For a film of thickness $d$ with diffusely scattering walls, Matthiessen's rule combines the bulk phonon mean free path $L$ with a boundary length $d$. It estimates the ratio of in-plane film conductivity to bulk conductivity as $M=d/(d+L)$. The Boltzmann equation for the same model, with one mean free path for all phonons, gives the exact ratio $F$. Since $M$ rises with $d$, it can serve as the horizontal coordinate: the estimate becomes a diagonal, and its error a vertical distance.

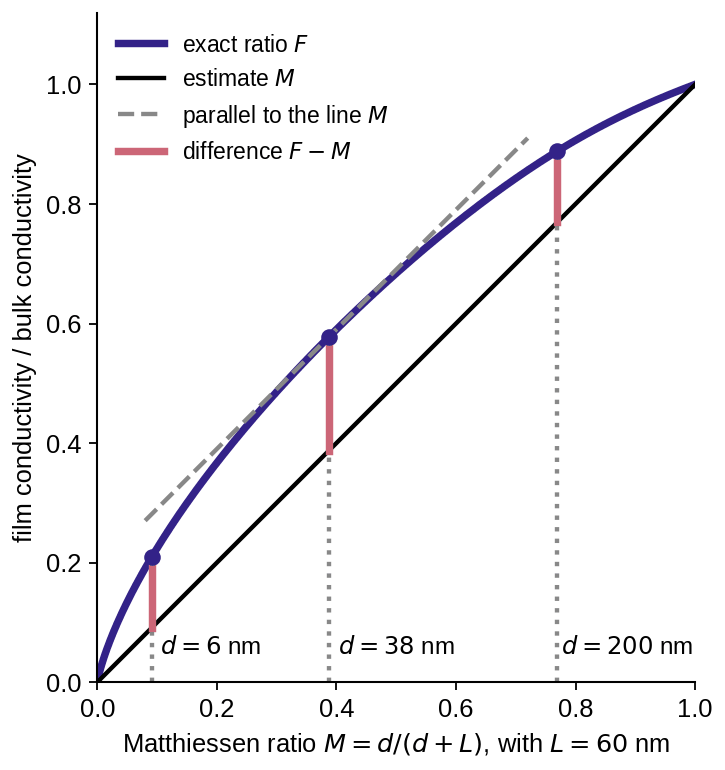

The dark blue curve is strictly concave. It starts steeper than the diagonal and ends flatter, so it runs parallel to it exactly once, where the dashed line touches. Up to that contact the gap $F-M$ widens; beyond it, the gap narrows. The thickness marked below the contact is therefore the only maximum of the absolute error.

The relative error, $1-M/F$, depends instead on the slope $F/M$ of a chord from the origin to the curve. The two outer salmon bars are almost equally long, yet their chords have slopes of about $0.21/0.09\approx2.3$ and $0.89/0.77\approx1.2$. Concavity makes this slope increase steadily towards the origin, so the relative error grows with every reduction in thickness.